## Matrix absorption behind a bleaching front

Vacuum-ultraviolet light removes methyl groups from a porous organosilicate film. If the absorbing bonds alone attenuate the light, each lost bond opens the film to the photons that follow, and under constant flux the speed of the front of bond loss tends to a constant. This section drops the premise that the bleached film is transparent.

### Premises and equations

Let $x$ be the depth below the film surface and $N(x,t)$ the density of absorbing bonds, averaged over pores and solid, with initial value $N_0$. Each bond holds one methyl group and has absorption cross-section $s$. A photon absorbed by a bond removes it permanently with probability $f$. Light of one wavelength enters at normal incidence, with constant photon flux $I_0$ just inside the surface. Scattering, reflection from below, shrinkage and absorption by the released products are left out of the model.

The remaining matrix absorbs with a constant coefficient $\alpha_m$, and this absorption removes no methyl groups. The local flux $I(x,t)$ and the bond density then obey

$$
\frac{\partial N}{\partial t}=-f s I N,\qquad
\frac{\partial I}{\partial x}=-(sN+\alpha_m)I .
$$

With the scaled quantities

$$
X=sN_0x,\quad T=fsI_0t,\quad n=\frac{N}{N_0},\quad i=\frac{I}{I_0},\quad \beta=\frac{\alpha_m}{sN_0},
$$

they become

$$
\frac{\partial n}{\partial T}=-in,\qquad \frac{\partial i}{\partial X}=-(n+\beta)i,
$$

with $n(X,0)=1$ and $i(0,T)=1$. The assumption under study is $\beta=0$.

### Where the assumption enters

Define the local dose $D(X,T)=\int_0^T i(X,T')\,dT'$. The rate equation gives $n=e^{-D}$, and $i=\partial D/\partial T$. The attenuation law becomes

$$
\frac{\partial}{\partial T}\frac{\partial D}{\partial X}
=-(e^{-D}+\beta)\frac{\partial D}{\partial T}
=\frac{\partial}{\partial T}\left(e^{-D}-\beta D\right).
$$

Integration from $T=0$, where $D=0$ at every depth, yields

$$
\frac{\partial D}{\partial X}=-g(D),\qquad g(u)=1-e^{-u}+\beta u .
$$

Since $D(0,T)=T$, separation of variables gives

$$
X=\int_D^T\frac{du}{g(u)} .
$$

The assumption removes the term $\beta u$ from $g$. The integral is then $\ln[(e^T-1)/(e^D-1)]$, and solving for $n_0=e^{-D_0}$, where the subscript on $n$ and $D$ marks $\beta=0$, gives

$$
n_0=\frac{e^X}{e^T+e^X-1}.
$$

Define the front as the depth at which half the bonds remain, so that $D=\ln 2$. For $T>\ln2$ its ideal position is $X_0=\ln(e^T-1)$. In ordinary units its speed is

$$
\frac{dx_0}{dt}=\frac{fI_0}{N_0}\,\frac{1}{1-e^{-T}},
$$

which tends to $v_0=fI_0/N_0$ as $T\to\infty$. This constant limit rests on $g(u)\to1$ at large $u$, a property that $g$ loses for any $\beta>0$.

### The first correction

At fixed $u>0$, expansion in $\beta$ gives

$$
\frac1{g(u)}=\frac1{1-e^{-u}}-\frac{\beta u}{(1-e^{-u})^2}+O(\beta^2).
$$

The half-loss front therefore lies at

$$
X_f=\ln(e^T-1)-\beta J(T)+O(\beta^2),\qquad
J(T)=\int_{\ln2}^T\frac{u\,du}{(1-e^{-u})^2}.
$$

To evaluate $J$, set $w=1/(1-e^{-u})$. Then $w^2=w-dw/du$, and integration by parts leads to

$$
J(T)=\frac{T^2}{2}+(1+T)\ln(1-e^{-T})-\frac{T}{e^T-1}
-\mathrm{Li}_2(e^{-T})+\frac{\pi^2}{12}+2\ln2,
$$

where $\mathrm{Li}_2(z)=\sum_{k\ge1}z^k/k^2$. The last two terms come from the lower limit, with $\mathrm{Li}_2(1/2)=\pi^2/12-(\ln2)^2/2$. For $T\gg1$,

$$
J(T)\simeq \frac{T^2}{2}+\frac{\pi^2}{12}+2\ln2 .
$$

To leading order at large $T$, the first-order lag $\beta J$ thus grows as $T^2$, while the ideal depth $X_0$ grows as $T$.

The bond profile changes as well. Let $D=D_0+\beta D_1+O(\beta^2)$ at fixed $X$ and $T$. The first-order part of the integral for $X$ must vanish, so

$$
D_1=-(1-n_0)\int_{D_0}^{T}\frac{u\,du}{(1-e^{-u})^2},
$$

and $n=e^{-D}$ gives

$$
n=n_0+\beta n_0(1-n_0)\int_{D_0}^{T}\frac{u\,du}{(1-e^{-u})^2}+O(\beta^2).
$$

The correction is positive below the surface: matrix absorption protects bonds there. At the ideal half-loss depth it equals $\beta J(T)/4$.

### How far the first order reaches

The part left out of the expansion of $1/g$ is

$$
\frac{\beta u}{(1-e^{-u})^2}\;\frac{\beta u}{1-e^{-u}+\beta u}>0 .
$$

The first-order formula thus overstates the lag. The second factor increases with $u$, because $u/(1-e^{-u})$ does. The overstatement, as a fraction of the first-order lag, is therefore less than

$$
\frac{\beta T}{1-e^{-T}+\beta T}.
$$

At large dose the expansion requires $\beta T\ll1$, which is stricter than $\beta\ll1$.

The speed follows without expansion by differentiating the integral for $X_f$ with respect to its upper limit:

$$
\frac{dx_f}{dt}=\frac{v_0}{1-e^{-T}+\beta T}.
$$

A nearly constant speed $v_0$ thus requires $1\ll T\ll1/\beta$. For $\beta T\gg1$ and $T\gg1$ the speed tends to $1/(\alpha_m t)$, and the depth grows logarithmically with time.

The plateau near $v_0$ shortens as $\beta$ rises from 0.002 to 0.02, and at $\beta=$ 0.2 the speed falls through $v_0$ without levelling off. The curves give the unexpanded front speed, divided by $v_0$, against the scaled time $T$, with $\beta$ held fixed along each. Only the curve for $\beta=0$ stays at $v_0$ to the largest times shown.

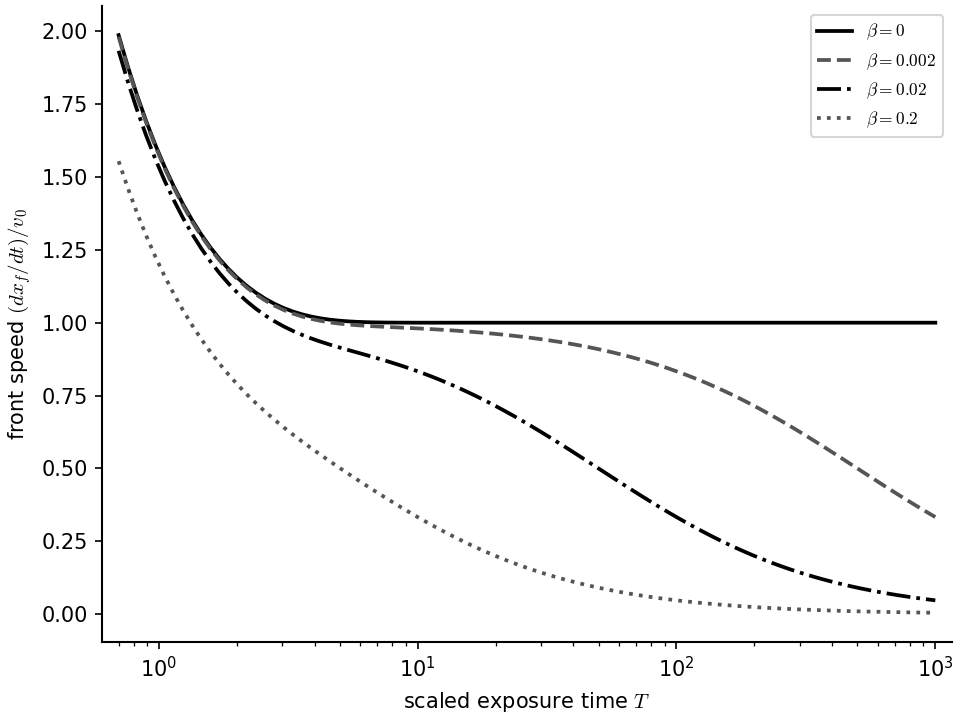

### Size in a porous organosilicate film

Consider a model film exposed at 147 nm to a given entering flux of 10¹⁵ photons cm$^{-2}$ s$^{-1}$. The assumed film parameters are:

- bond density $N_0$: 5 × 10²¹ cm$^{-3}$
- cross-section $s$: 5 × 10⁻¹⁷ cm$^2$
- loss yield $f$: 0.1
- matrix absorption coefficient $\alpha_m$: 5 × 10³ cm$^{-1}$
- film thickness: 500 nm

They give an initial bond absorption length $1/(sN_0)$ of 40 nm, a ratio $\beta$ of 0.0200 and an ideal limiting speed $v_0$ of 0.200 nm/s. The table compares the first-order lag $\beta J/(sN_0)$ with the lag from the full integral.

| Exposure (s) | $T$ | Ideal front depth (nm) | First-order lag (nm) | Full lag (nm) |
|---:|---:|---:|---:|---:|
| 400 | 2 | 74.2 | 2.66 | 2.56 |
| 1000 | 5 | 200 | 11.7 | 11.0 |
| 2000 | 10 | 400 | 41.8 | 37.0 |

After 1000 s the first-order lag is 5.86 per cent of the ideal depth. At that ideal depth the remaining bond fraction is 0.573 to first order, instead of one half. The front speed from the unexpanded formula is 0.183 nm/s, against 0.201 nm/s for a transparent matrix at the same dose.

The condition $\beta T=1$ is reached after a time $N_0/(fI_0\alpha_m)$, here 10000 s. An ideal front moving at $v_0$ would by then have travelled $1/\alpha_m$, or 2000 nm, which exceeds the film thickness. In this model film the matrix therefore slows the front while it crosses the film, but the logarithmic regime $\beta T\gg1$ is not reached during the tabulated exposures.